\section*{Humidity threshold for solution-filled pores in a fluoride residue}

\textbf{System and conventions.} A cylindrical pore of radius $r$, closed at its inner end, holds a plug of aqueous fluoride solution with hydrate crystals immersed in it. The plug ends in one meniscus, which stands in a crystal-free section. Outside is gas at total pressure $p_g$ and temperature $T$.
\begin{itemize}
\item $\gamma$: surface tension between solution and gas. $\theta$: contact angle, measured through the liquid.
\item $\mathrm{RH}=p_w/p_w^{*}$, a fraction. Here $p_w$ is the water vapour pressure, and $p_w^{*}$ its equilibrium value over flat pure water at the same $T$ and $p_g$. The vapour is ideal.
\item $a$: water activity of a solution at pressure $p_g$, referred to pure liquid water at $T$ and $p_g$.
\item $V_w$, $V_s$: partial molar volumes of water and of dissolved salt. $V_h$: molar volume of the hydrate. All three are constants.
\item $m$: moles of salt per mole of water in the solution.
\end{itemize}
Gravity, the surface energy of the crystals and any dependence of $\gamma$ and $\theta$ on composition are left out. Water is the one component exchanged with the gas.

\subsection*{Problem 1. Suction behind the meniscus}
Find the liquid pressure $p_l$ in mechanical equilibrium.

\textbf{Solution.} Advance the meniscus by $dz$ at fixed shape. The liquid gains the volume $\pi r^2dz$ and the gas loses it. A wall area $2\pi r\,dz$ changes from dry to wet, which costs $(\gamma_{sl}-\gamma_{sg})$ per area. Young's equation, $\gamma_{sg}-\gamma_{sl}=\gamma\cos\theta$, turns the balance into
\begin{equation}
0=-(p_l-p_g)\,\pi r^2dz-2\pi r\gamma\cos\theta\,dz .
\end{equation}
Hence
\begin{equation}
p_l=p_g-P,\qquad P=\frac{2\gamma\cos\theta}{r}. \label{suction}
\end{equation}
The same $P$ follows from the shape: a spherical cap that meets the wall at angle $\theta$ has radius $r/\cos\theta$, and its pressure step is $2\gamma$ divided by that radius. For $\theta<90^\circ$ the liquid pressure lies below the gas pressure.

\subsection*{Problem 2. Vapour balance at fixed composition}
The solution in the pore has activity $a$. Which humidity is in equilibrium with it?

\textbf{Solution.} Let $\mu_w^{*}$ be the chemical potential of pure liquid water at $T$ and $p_g$. In the vapour,
\begin{equation}
\mu_w^{v}=\mu_w^{*}+RT\ln \mathrm{RH}. \label{vap}
\end{equation}
In the solution, $(\partial\mu_w/\partial p)_{T,m}=V_w$. Integration from $p_g$ to $p_g-P$ gives
\begin{equation}
\mu_w^{l}=\mu_w^{*}+RT\ln a-V_wP .
\end{equation}
Equating the two potentials,
\begin{equation}
\mathrm{RH}=a\,e^{-\lambda_w/r},\qquad
\lambda_w=\frac{2\gamma V_w\cos\theta}{RT}. \label{kelvin}
\end{equation}
Here $a$ belongs to the composition actually present in the pore. With crystals present that composition is the saturated one at $p_l$, so the effect of suction on solubility comes next.

\subsection*{Problem 3. Saturated solution under suction}
The solid is a hydrate with $\nu$ moles of water per mole of salt. How does $\mu_w$ in the saturated solution change with liquid pressure?

\textbf{Solution.} Treat the salt as one component, whatever ions or hydrolysis products it forms; no further solid appears. Per mole of water in the solution, the Gibbs--Duhem relation at constant $T$ reads
\begin{equation}
d\mu_w+m\,d\mu_s=(V_w+mV_s)\,dp .
\end{equation}
The immersed crystals are at the pressure of the liquid. Equilibrium with them requires
\begin{equation}
d\mu_s+\nu\,d\mu_w=V_h\,dp .
\end{equation}
Eliminate $d\mu_s$:
\begin{equation}
(1-\nu m)\,d\mu_w=(V_w+mV_s-mV_h)\,dp .
\end{equation}
With the volume change of dissolution $\Delta V=V_s+\nu V_w-V_h$, this becomes
\begin{equation}
\frac{d\mu_w}{dp}\bigg|_{\mathrm{sat}}=V^{*},\qquad
V^{*}=V_w+\frac{m\,\Delta V}{1-\nu m}. \label{vstar}
\end{equation}

\emph{Meaning of $V^{*}$.} Let one mole of water enter from the vapour while $x$ moles of hydrate dissolve into saturated solution. The added liquid contains $1+\nu x$ moles of water and $x$ moles of salt, so $m=x/(1+\nu x)$ and $x=m/(1-\nu m)$. The condensed volume grows by
\begin{equation}
(1+\nu x)V_w+xV_s-xV_h=V_w+x\,\Delta V=V^{*}.
\end{equation}
Thus $V^{*}$ is the volume gained by solid plus liquid per mole of vapour taken up. For $\nu m<1$, uptake of vapour dissolves hydrate.

\subsection*{Problem 4. The threshold and its direction}
Let $a_s$ be the activity of the bulk saturated solution, with composition $m_s$ at $p_g$. Find the humidity $\mathrm{RH}_c$ above which the plug takes up water while crystals remain. Take $V^{*}>0$, $\nu m_s<1$ and $\cos\theta>0$.

\textbf{Solution.} Evaluate $V^{*}$ at $m_s$ and hold it constant between $p_g$ and $p_l$. Integration of (\ref{vstar}) gives
\begin{equation}
\mu_w^{l}=\mu_w^{*}+RT\ln a_s-V^{*}P .
\end{equation}
Setting this equal to (\ref{vap}),
\begin{equation}
\mathrm{RH}_c=a_s\exp\!\left(-\frac{2\gamma V^{*}\cos\theta}{rRT}\right)
=a_s e^{-\lambda^{*}/r},\qquad
\lambda^{*}=\frac{2\gamma V^{*}\cos\theta}{RT}. \label{main}
\end{equation}
At another humidity, the transfer of $dn$ moles from vapour to plug changes the free energy by
\begin{equation}
(\mu_w^{l}-\mu_w^{v})\,dn=RT\ln\frac{\mathrm{RH}_c}{\mathrm{RH}}\,dn .
\end{equation}
This is negative for $\mathrm{RH}>\mathrm{RH}_c$: water condenses, hydrate dissolves, and the meniscus advances by $V^{*}dn/(\pi r^2)$. For $\mathrm{RH}<\mathrm{RH}_c$ the plug shrinks.

Bulk deliquescence is the limit $r\to\infty$, where the threshold is $a_s$. Since $\lambda^{*}>0$, every finite $r$ gives $\mathrm{RH}_c<a_s$, and the threshold rises with $r$.

\emph{Which volume belongs with which activity.} Comparison of (\ref{main}) with (\ref{kelvin}) gives the activity of the solution saturated under suction:
\begin{equation}
a_t=a_s\,e^{(\lambda_w-\lambda^{*})/r}. \label{at}
\end{equation}
So $V_w$ goes with $a_t$, and $V^{*}$ goes with the bulk value $a_s$. The two pairings coincide for $\Delta V=0$.

\subsection*{Problem 5. How far the pore fills}
The crystals are finite in amount. Suppose the water activity obeys
\begin{equation}
a=\frac{1}{1+\kappa m}=\frac{w}{w+\kappa},\qquad w=\frac1m, \label{dil}
\end{equation}
with constant $\kappa>0$. Find the final water content $w$ per mole of salt for $\mathrm{RH}>\mathrm{RH}_c$. Evaluate it for $r=5$ nm, $\mathrm{RH}=0.82$ and $T=298$ K.

Use a model hydrate FeF$_3\cdot\nu$H$_2$O with these assumed parameters:
\begin{itemize}
\item $\nu=3$, $m_s=0.01$, $a_s=0.98$;
\item $V_w=18$ cm$^3$/mol, $\Delta V=-10$ cm$^3$/mol;
\item $\gamma=0.075$ N/m, $\theta=30^\circ$.
\end{itemize}

\textbf{Solution.} By (\ref{kelvin}), equilibrium requires the activity
\begin{equation}
b=\mathrm{RH}\,e^{\lambda_w/r}.
\end{equation}
For $\mathrm{RH}>\mathrm{RH}_c$ this exceeds $a_t$. The activity (\ref{dil}) falls with $m$, so the equilibrium solution is more dilute than the saturated one and the crystals have dissolved. Solving $w/(w+\kappa)=b$,
\begin{equation}
w=\frac{\kappa b}{1-b}\qquad(b<1). \label{water}
\end{equation}
For $b\ge1$ no finite $w$ satisfies the balance, and the column grows to the pore mouth. There are thus two thresholds when $a_t<1$:
\begin{itemize}
\item at $\mathrm{RH}_c$ the crystals dissolve and the plug starts to grow;
\item at $e^{-\lambda_w/r}$ the growth loses its upper bound inside the pore.
\end{itemize}

\emph{Numbers.} Matching (\ref{dil}) to the saturated state gives $\kappa=(1/a_s-1)/m_s=2.04$. Equation (\ref{vstar}) gives $V^{*}=17.90$ cm$^3$/mol, and the lengths are $\lambda^{*}=0.9383$ nm and $\lambda_w=0.9437$ nm. The two thresholds are $0.8123$ and $0.8280$, so the stated humidity lies between them. With $b=0.9903$, equation (\ref{water}) gives $w=209$, against $1/m_s=100$ in the bulk saturated solution. The plug stops at a finite length.

\subsection*{Problem 6. Constant $V^{*}$ put to the test}
Problem 4 held $V^{*}$ at its bulk value although $m$ shifts under suction. Remove that step for the activity law (\ref{dil}), and compare at $r=5$ nm.

\textbf{Solution.} At fixed $T$ and $p$, Gibbs--Duhem gives $d\mu_s=-d\mu_w/m$. With $\mu_w=\mu_w^{*}-RT\ln(1+\kappa m)$,
\begin{equation}
d\mu_s=\frac{\kappa RT\,dm}{m(1+\kappa m)},\qquad
\mu_s=\mathrm{const}+\kappa RT\ln\frac{\kappa m}{1+\kappa m}.
\end{equation}
Suction adds $-V_sP$ to $\mu_s$, $-V_wP$ to $\mu_w$ and $-V_hP$ to the potential of the hydrate. The condition $\mu_s+\nu\mu_w=\mu_h$, minus the same condition at $P=0$, becomes
\begin{equation}
\kappa\ln\frac{m}{m_s}-(\kappa+\nu)\ln\frac{1+\kappa m}{1+\kappa m_s}
=\frac{P\,\Delta V}{RT}. \label{shift}
\end{equation}
For the model hydrate the root is $m/m_s=0.9475$: dissolution contracts the system, so suction lowers the solubility. Inserting this $m$ into (\ref{dil}) and (\ref{kelvin}) gives a threshold of $0.81229$. Equation (\ref{main}) gives $0.81232$. The two agree within one part in $1 \times 10^{4}$.

\subsection*{Problem 7. Hydrated FeF$_3$ residue in a vented fluorine line}
A fluorine line has been emptied and vented to moist air at $T=298$ K. The gas now holds air and water vapour, and no fluorine or hydrogen fluoride is exchanged with the residue. Describe the residue by the model hydrate of Problem 5, in pores with assumed radii of $2$ nm and above, each with a saturated plug. Assume a wall reaction that starts where solution touches the metal, and let the pores reach the metal.

(a) Tabulate both thresholds.
(b) The line is at $\mathrm{RH}=0.75$. Which pores take up water?
(c) What fraction $f$ of dry inert gas, blended into this air at unchanged $T$ and total pressure, makes all saturated plugs shrink?

\textbf{Solution.} (a) From (\ref{main}) and (\ref{kelvin}):

\begin{center}
\begin{tabular}{ccc}
\hline
$r$ (nm) & $\mathrm{RH}_c$, growth starts & $e^{-\lambda_w/r}$, fills to mouth\\
\hline
$2$ & $0.613$ & $0.624$\\
$5$ & $0.812$ & $0.828$\\
$10$ & $0.892$ & $0.910$\\
$20$ & $0.935$ & $0.954$\\
\hline
\end{tabular}
\end{center}

The bulk deliquescence humidity of the model is $a_s=0.98$, above every entry in the middle column. Here $V^{*}$ is smaller than $V_w$ by $0.57$\%.

(b) Solve $\mathrm{RH}_c(r)=\mathrm{RH}$ for the largest radius that takes up water:
\begin{equation}
r_c=\frac{\lambda^{*}}{\ln(a_s/\mathrm{RH})}=3.51\ \mathrm{nm}. \label{rc}
\end{equation}
Filling to the mouth requires $\mathrm{RH}\ge e^{-\lambda_w/r}$, or
\begin{equation}
r\le r_f=\frac{\lambda_w}{\ln(1/\mathrm{RH})}=3.28\ \mathrm{nm}.
\end{equation}
Pores up to $r_f$ fill to the mouth if their crystals supply the initial saturated plug. Pores between $r_f$ and $r_c$ dissolve their crystals and stop at the water content (\ref{water}), provided the pore is long enough to hold that column. In pores wider than $r_c$ the saturated plug shrinks. Solution therefore persists in the narrow pores at a humidity below $a_s$, and the assumed wall reaction can start there.

Relative humidity $\mathrm{RH}$ is plotted against pore radius $r$, with both thresholds drawn for the model hydrate at $T=298$ K. Saturated plugs shrink below the lower curve, grow to a finite water content between the curves, and fill the pore to the mouth above the upper one. The horizontal line at $\mathrm{RH}=0.75$ meets the upper curve at $r_f$ and the lower curve at $r_c$, so only a narrow range of radii lies between the two outcomes.

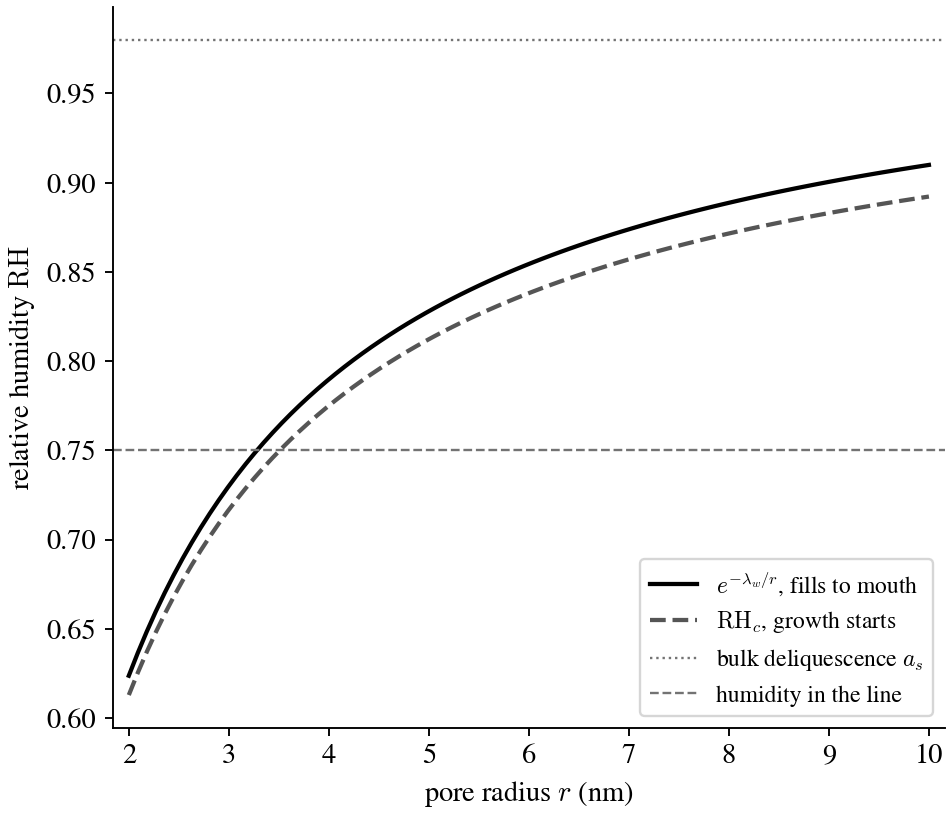

(c) At fixed $T$ and total pressure, blending multiplies the water mole fraction, and with it $\mathrm{RH}$, by $1-f$. Since $\mathrm{RH}_c$ rises with $r$, the narrowest pore sets the demand:
\begin{equation}
(1-f)\,\mathrm{RH}<\mathrm{RH}_c(r_{\min}),\qquad
f>1-\frac{\mathrm{RH}_c(r_{\min})}{\mathrm{RH}}=0.183. \label{purge}
\end{equation}
Under the stated premises, a dry-gas fraction above this value makes the saturated plugs in all pores of the model residue shrink. These numbers belong to the assumed parameters; equations (\ref{main}), (\ref{rc}) and (\ref{purge}) carry over to any other set that meets the premises; (\ref{rc}) also requires $\mathrm{RH}<a_s$.